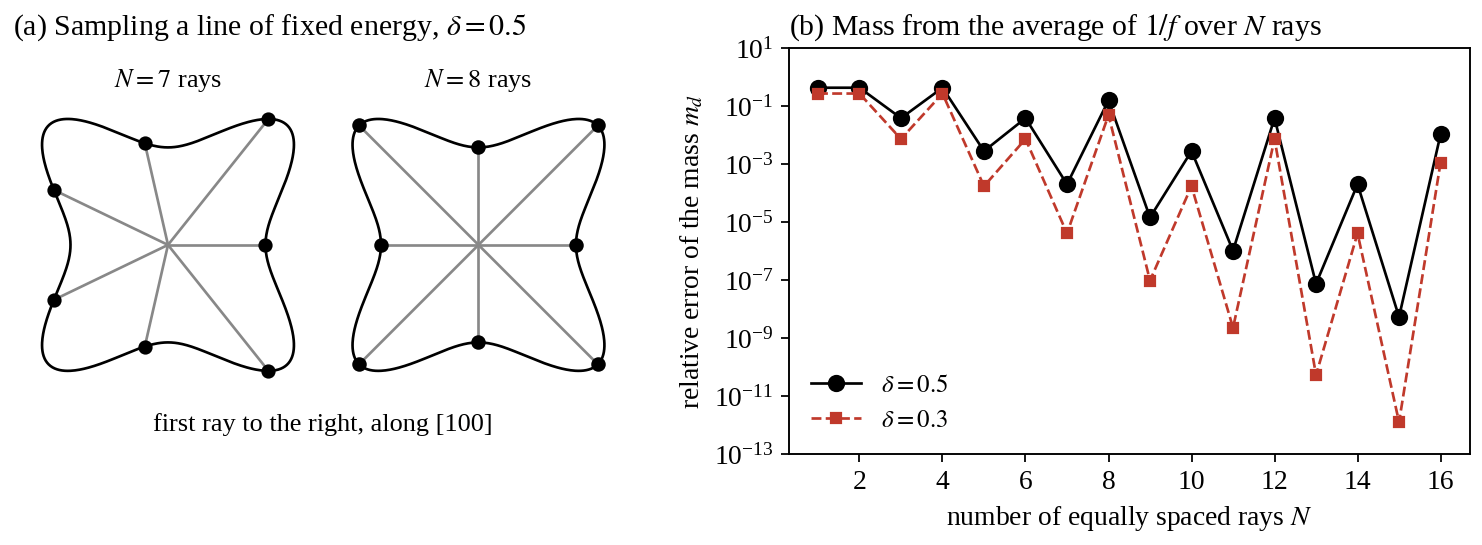

The mass run is back, and the black curve in (b) jumps up between $N=7$ and $N=8$. One extra ray has made the answer nearly a thousand times worse.

What the program does: in this model of holes in a quantum well, the energy at wave number $k$ and angle $\varphi$ is $E=k^2f/2m$, with $f=1+\delta\cos4\varphi$. The setting $\delta$ says how strongly the line of fixed energy is warped. On that line $k^2$ is proportional to $1/f$, so the enclosed area, and with it the mass $m_d$ that counts states, follows the average of $1/f$ over all angles. The exact result is $m_d=m/\sqrt{1-\delta^2}$. The program replaces the full average by $N$ equally spaced rays.

Look at where the dots sit in (a). On the right, every ray ends either at the bottom of a dent or on a corner. Eight rays, but only two kinds of information.

Quick sum for $\delta=0.5$. Dents have $f=1.5$, corners $f=0.5$:

$$\frac12\left(\frac1{1.5}+\frac1{0.5}\right)=1.333,\qquad \frac1{\sqrt{1-0.25}}=1.155.$$

The ratio is 1.155, so the mass comes out about 15% too large. That is the black point at $N=8$, just above $10^{-1}$.

So what counts is how many different places the rays reach within one quarter of the pattern. Turn every ray by quarter turns until all lie in the same quarter. Eight rays collapse onto two places. Seven stay seven, evenly spread, and do the work of 28 rays.

If that's right, the rule is: divide $N$ by its largest common factor with 4. Then 14 rays also give seven places, and their point must lie exactly level with $N=7$. It does, in both colours. Twelve rays should be no better than three: also true. And a horizontal line drawn left from the last black point shows how few rays are enough to beat sixteen.

Now the other setting, $\delta$. I follow only the odd $N$, where no ray is wasted. From $N=5$ to $N=15$ the black points fall by about 5.7 powers of ten, so each extra ray divides the error by

$$10^{5.7/10}\approx3.7.$$

The red points fall by about 8.1 powers of ten, which gives $10^{0.81}\approx6.5$ per ray. A rounder line is cheaper to average, and the gain multiplies with every ray added. But $\delta$ doesn't move the peaks: red and black jump up at the same $N$, because those jumps come from the fourfold symmetry.

For the next run: odd $N$. If I ever get a line with sixfold symmetry, the common factor to avoid is the one with 6, and then nine rays would be worth only three.